# Pressure scaling of the minimum ignition energy

## Statement and conventions

I compare isopropanol vapour in air at two pressures: a reference pressure $p_r$ of 100 kPa and the pressure $p$ of 75 kPa at a high-altitude fab. The initial temperature $T_0$ and all mole fractions are the same at both pressures. The mixture is lean, so the alcohol is the reactant that runs out. I write

$$P=\frac{p}{p_r}.$$

The overall reaction order $n$ is defined by the volumetric heat release rate $H$: at fixed temperature and composition, $H\propto p^{\,n}$. The minimum ignition energy $W_{\min}$ is the smallest heat that a source must give to the gas to start a flame that keeps spreading after the source has ended. It counts heat received by the gas, not energy stored in an electrical circuit.

The result to be derived is

$$W_{\min}\propto \rho_0c_p(T_f-T_0)\left(\frac{\alpha}{S_L}\right)^3\propto p^{\,1-3n/2},$$

which is $p^{-2}$ for $n=2$. Here $\rho_0$ is the density of the unburnt gas, $c_p$ the specific heat at constant pressure, $T_f$ the flame temperature, $\alpha=\lambda/(\rho_0c_p)$ the thermal diffusivity of the unburnt gas, $\lambda$ the thermal conductivity and $S_L$ the laminar burning velocity relative to the unburnt gas.

I derive it twice. The first route solves a planar flame and turns its thickness into a kernel energy. The second uses neither a burning velocity nor a kernel radius: it rescales the time-dependent equations together with the ignition source.

## Route 1: planar flame and hot kernel

### The flame model

I take a steady planar flame in the frame in which it stands still, with $x$ pointing towards the burnt gas. Continuity makes the mass flux $m=\rho_0S_L$ the same at every $x$. I take $c_p$ and $\lambda$ constant and independent of pressure. With $Q$ the heat released per mass of alcohol and $Y$ the alcohol mass fraction, the balances of energy and alcohol are

$$mc_p\frac{dT}{dx}=\lambda\frac{d^2T}{dx^2}+H,\qquad
m\frac{dY}{dx}=\rho D\frac{d^2Y}{dx^2}-\frac{H}{Q}.$$

I set the Lewis number to one, so $\rho D=\lambda/c_p$. Multiplying the second equation by $Q$ and adding the first removes $H$. The sum $c_pT+QY$ then obeys an equation without a source, and its bounded solution is a constant. The unburnt side has $T=T_0$ and $Y=Y_0$; the burnt side has $T=T_f$ and $Y=0$. Therefore

$$T_f-T_0=\frac{QY_0}{c_p},\qquad \frac{Y}{Y_0}=1-\theta,\qquad \theta=\frac{T-T_0}{T_f-T_0}.$$

The first relation contains no pressure, so $T_f$ is the same at both sites in this model.

For the rate I use a step law. Below a threshold $\theta_i$, with $0<\theta_i<1$, there is no reaction. Above it the rate is linear in the remaining alcohol:

$$H=H_rP^n(1-\theta)\qquad(\theta\ge\theta_i).$$

The constant $H_r$ is a heat release rate per volume. The alcohol contributes one power of pressure. Oxygen contributes the other $n-1$ powers, and I hold its mass fraction constant through the flame. With

$$h=\frac{H_rP^n}{T_f-T_0}$$

the energy balance above the threshold becomes

$$mc_p\theta'=\lambda\theta''+h(1-\theta).$$

### Solving for the mass flux

I put $x=0$ where $\theta=\theta_i$. For $x<0$ the reaction term is absent, and the solution that vanishes far upstream is

$$\theta=\theta_i\,e^{mc_px/\lambda}.$$

For $x>0$ I try $1-\theta=(1-\theta_i)e^{-kx}$ with $k>0$. Then $\theta'=k(1-\theta)$ and $\theta''=-k^2(1-\theta)$, so the energy balance requires

$$\lambda k^2+mc_pk=h.$$

The conductive flux is continuous at $x=0$, so the slopes match:

$$\theta_i\frac{mc_p}{\lambda}=(1-\theta_i)k
\quad\Longrightarrow\quad
k=\frac{\theta_i}{1-\theta_i}\,\frac{mc_p}{\lambda}.$$

I insert this $k$ in the quadratic condition:

$$\frac{(mc_p)^2}{\lambda}\left[\frac{\theta_i^2}{(1-\theta_i)^2}+\frac{\theta_i}{1-\theta_i}\right]
=\frac{(mc_p)^2}{\lambda}\,\frac{\theta_i}{(1-\theta_i)^2}=h.$$

The mass flux follows as

$$m=\frac{1-\theta_i}{c_p}\sqrt{\frac{\lambda h}{\theta_i}}\propto P^{n/2}.$$

The ideal-gas law at fixed $T_0$ and composition gives $\rho_0\propto P$. Hence

$$S_L=\frac{m}{\rho_0}\propto P^{n/2-1}.$$

For $n=2$ the burning velocity is independent of pressure, because mass flux and density both grow in proportion to $P$.

### From thickness to energy

I define the flame thickness by $\delta=\alpha/S_L$. The density cancels:

$$\delta=\frac{\lambda}{\rho_0c_p}\,\frac{\rho_0}{m}=\frac{\lambda}{c_pm}
=\frac{1}{1-\theta_i}\sqrt{\frac{\lambda\theta_i}{h}}\propto P^{-n/2}.$$

Now comes the ignition premise. The source has to produce a sphere of gas at $T_f$ with critical radius $R_c=\kappa\delta$, where $\kappa$ is a number independent of pressure. The minimum ignition energy is the enthalpy of this sphere in excess of that of the same mass at $T_0$.

The sphere is hot, so its density is not $\rho_0$. At equal pressure and equal mean molar mass it is $\rho_0T_0/T_f$. Therefore

$$W_{\min}=\frac{4\pi}{3}R_c^3\,\rho_0\frac{T_0}{T_f}\,c_p(T_f-T_0)
=C\,\rho_0c_p(T_f-T_0)\left(\frac{\alpha}{S_L}\right)^3,$$

$$C=\frac{4\pi}{3}\kappa^3\frac{T_0}{T_f}.$$

Both temperatures are independent of pressure, so $C$ is too. One factor $P$ comes from the density and three factors $P^{-n/2}$ come from the volume:

$$W_{\min}\propto P\,\bigl(P^{-n/2}\bigr)^3=P^{\,1-3n/2}.$$

This completes the first route. When the pressure falls, each unit of kernel volume needs less heat, but the kernel has to be larger. The volume wins if $3n/2>1$, that is, if $n>2/3$.

### A model mixture in numbers

I evaluate the formulas for a model mixture. Its parameters are assumed and are not measured properties of isopropanol in air:

- order $n=2$;
- flame temperature 2000 K, with an initial temperature set at 300 K;
- conductivity 0.05 W/(m K) and specific heat 1300 J/(kg K);
- mean molar mass 30 g/mol;
- threshold $\theta_i$ of 0.8 and rate constant $H_r$ of 2.5 × 10¹¹ W/m³;
- radius factor $\kappa$ of 6.

| Quantity | Reference pressure | High-altitude fab |
|---|---|---|
| $p$ (kPa) | 100 | 75 |
| $\rho_0$ (kg/m³) | 1.20 | 0.902 |
| $S_L$ (m/s) | 0.388 | 0.388 |
| $\delta$ (µm) | 82.5 | 110 |
| $R_c$ (mm) | 0.495 | 0.660 |
| $W_{\min}$ (mJ) | 0.202 | 0.360 |

The energy in the last row rises by a factor of 1.78 from the reference pressure to the fab. The assumed parameters other than $n$ cancel from this ratio.

## Route 2: rescaling the ignition problem

### The equations

I now start from the time-dependent problem in unbounded space. A heat source $q(\mathbf x,t)$, in power per volume, acts on gas that is initially uniform and at rest. I use the low-Mach-number equations: the pressure in the gas law is the uniform ambient $p$, and a small mechanical pressure $\pi$ drives the flow. Gravity and radiation are left out. With mean molar mass $M$ and gas constant $R$,

$$\rho=\frac{pM}{RT},\qquad \frac{\partial\rho}{\partial t}+\nabla\cdot(\rho\mathbf u)=0,$$

$$\rho c_p\left(\frac{\partial T}{\partial t}+\mathbf u\cdot\nabla T\right)=\nabla\cdot(\lambda\nabla T)+H+q,$$

$$\rho\left(\frac{\partial Y_i}{\partial t}+\mathbf u\cdot\nabla Y_i\right)=\nabla\cdot(\rho D_i\nabla Y_i)-s_iH,$$

$$\rho\left(\frac{\partial\mathbf u}{\partial t}+\mathbf u\cdot\nabla\mathbf u\right)=-\nabla\pi+\nabla\cdot\boldsymbol\tau.$$

The $Y_i$ are mass fractions, and $s_i$ is the mass of species $i$ consumed per heat released, negative for a product. The viscous stress $\boldsymbol\tau$ is linear in the velocity gradients, with viscosity $\mu$. I take $M$ constant and $c_p$ constant and equal for all species. The coefficients $\lambda$, $\mu$ and $\rho D_i$ may depend on temperature and composition, but not on pressure. The rate is

$$H=P^nF(T,Y_1,Y_2,\dots)$$

with any function $F$. No step law, Lewis number or planar flame enters.

### Finding the scales

I compare the problem at $p$ with the problem at $p_r$, whose quantities carry a prime. I look for a map that leaves temperatures and mass fractions unchanged at corresponding points:

$$\mathbf x=P^{-a}\mathbf x',\qquad t=P^{-b}t',\qquad T=T',\qquad Y_i=Y_i'.$$

At corresponding points $\rho=P\rho'$. In the energy equation the terms acquire these factors:

- conduction has two space derivatives and acquires $P^{2a}$;
- reaction acquires $P^n$;
- heat storage has one density and one time derivative and acquires $P^{1+b}$.

All three must agree, so

$$a=\frac n2,\qquad b=n-1.$$

Velocity is length over time, which gives

$$\mathbf u=P^{b-a}\mathbf u'=P^{n/2-1}\mathbf u'.$$

With this velocity, convection acquires the same factor as storage. Both terms of the continuity equation acquire $P^{1+b}$. In the species equations, storage, convection, diffusion and reaction all acquire $P^n$. The source has to follow the other terms of the energy equation:

$$q(\mathbf x,t)=P^nq'(\mathbf x',t').$$

The momentum equation remains. Its inertia terms acquire $P^{1+2b-a}=P^{3n/2-1}$. The viscous term has one velocity and two space derivatives, so it acquires $P^{(b-a)+2a}=P^{a+b}=P^{3n/2-1}$. These agree, and the pressure gradient joins them if $\pi=P^{n-1}\pi'$. The initial state and the state far away are also carried over, since $T_0$ and the composition are equal.

Thus every solution at $p_r$ gives a solution at $p$, and the inverse map leads back.

### Energy of the mapped source

The energy given to the gas is the integral of $q$ over space and time. The three space integrations contribute $P^{-3n/2}$ and the time integration contributes $P^{-(n-1)}$:

$$W=\iint q\,d^3x\,dt
=P^{\,n}\,P^{-3n/2}\,P^{-(n-1)}\iint q'\,d^3x'\,dt'
=P^{\,1-3n/2}\,W'.$$

### From one source to the minimum

I call a source igniting if the burning region grows beyond every bound after the source has ended. Multiplying lengths and times by positive constants does not change this property. Hence $q$ ignites the gas at $p$ if and only if $q'$ ignites it at $p_r$.

I define $W_{\min}$ as the greatest lower bound of the energies of all igniting sources that are nonnegative and limited in space and time, and I assume that it is positive and finite. The map sends this class of sources onto itself. Mapping igniting sources from $p_r$ to $p$ shows that

$$W_{\min}(p)\le P^{\,1-3n/2}W_{\min}(p_r).$$

The inverse map gives the opposite inequality. Therefore

$$W_{\min}(p)=P^{\,1-3n/2}\,W_{\min}(p_r).$$

For $n=2$ this is again $p^{-2}$. The proportionality between kernel radius and flame thickness, a premise in the first route, is now a consequence: every length belonging to corresponding solutions scales as $P^{-n/2}$.

## What the exponent does at the fab

The order $n$ fixes the whole correction. For the two pressures stated at the start I obtain:

| $n$ | $S_L$ | $R_c$ | $W_{\min}$ | $W_{\min}(p)/W_{\min}(p_r)$ |
|---|---|---|---|---|
| 1 | $p^{-1/2}$ | $p^{-1/2}$ | $p^{-1/2}$ | 1.15 |
| 3/2 | $p^{-1/4}$ | $p^{-3/4}$ | $p^{-5/4}$ | 1.43 |
| 2 | $p^{0}$ | $p^{-1}$ | $p^{-2}$ | 1.78 |

The direction of a transfer matters for gas safety. If I determine a threshold at the fab and use it unchanged at the reference pressure, I overstate the threshold there by the factor in the last column. For $n=2$ the correct transfer to the reference pressure multiplies the fab value by $P^2$, which is 0.562.

The relation can also be inverted. If $s=d\ln W_{\min}/d\ln p$ is the logarithmic slope at fixed $T_0$ and composition, then

$$n=\frac23(1-s).$$

A slope of $-2$ returns $n=2$.

The pressure $p$ is varied in the plot of $W_{\min}(p)/W_{\min}(p_r)$ for the three orders in the table, with $p_r$ held at 100 kPa and $T_0$ and the composition fixed. The curves meet at the reference pressure and spread apart as $p$ falls, with the steepest rise for $n=2$. Their crossings with the vertical line are the ratios at the fab.

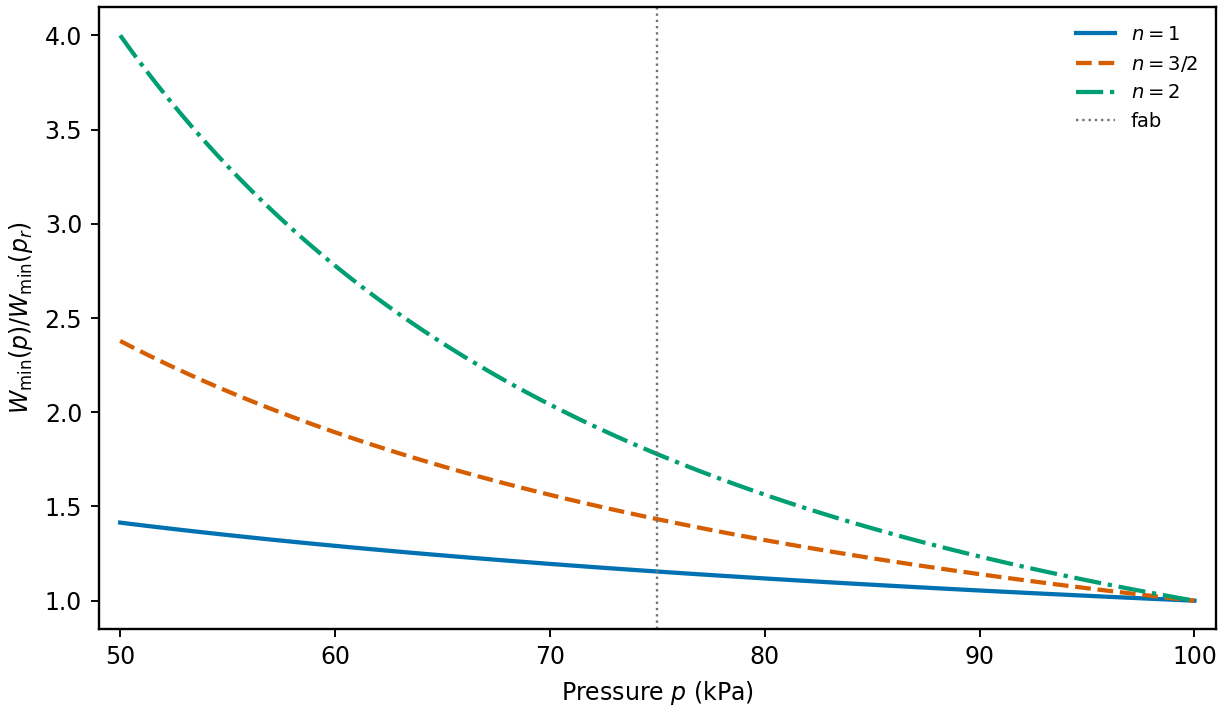

## What each route assumes

**Both routes** assume an ideal gas, equal $T_0$ and mole fractions at the two pressures, one overall order $n$ throughout the flame, and a thermal conductivity independent of pressure. Equal mole fractions mean that the partial pressure of isopropanol falls in proportion to $p$. A comparison at equal partial pressure changes the composition and is not covered.

**Route 1** further assumes:

- a steady planar flame with constant $c_p$ and $\lambda$ and Lewis number one;
- the step law for the rate, with a constant oxygen mass fraction in the flame;
- a critical kernel at $T_f$ whose radius is a fixed multiple of $\alpha/S_L$;
- a minimum ignition energy equal to the excess enthalpy of that kernel.

In return it gives the prefactor explicitly, once $\kappa$ is known.

**Route 2** further assumes:

- low-Mach-number flow in unbounded space, without gravity, radiation or heat loss to electrodes;
- constant $M$, a constant $c_p$ common to all species, and $\mu$ and $\rho D_i$ independent of pressure;
- a source that supplies heat alone and may be varied freely in size, shape and duration;
- a positive, finite minimum ignition energy.

It needs no critical radius and no particular temperature dependence of the rate, but it leaves the prefactor undetermined. The freedom of the source is essential to the proof. The map multiplies the source's size by $P^{-n/2}$ and its duration by $P^{1-n}$, so a spark whose size and duration are held fixed while $p$ changes is not mapped onto itself.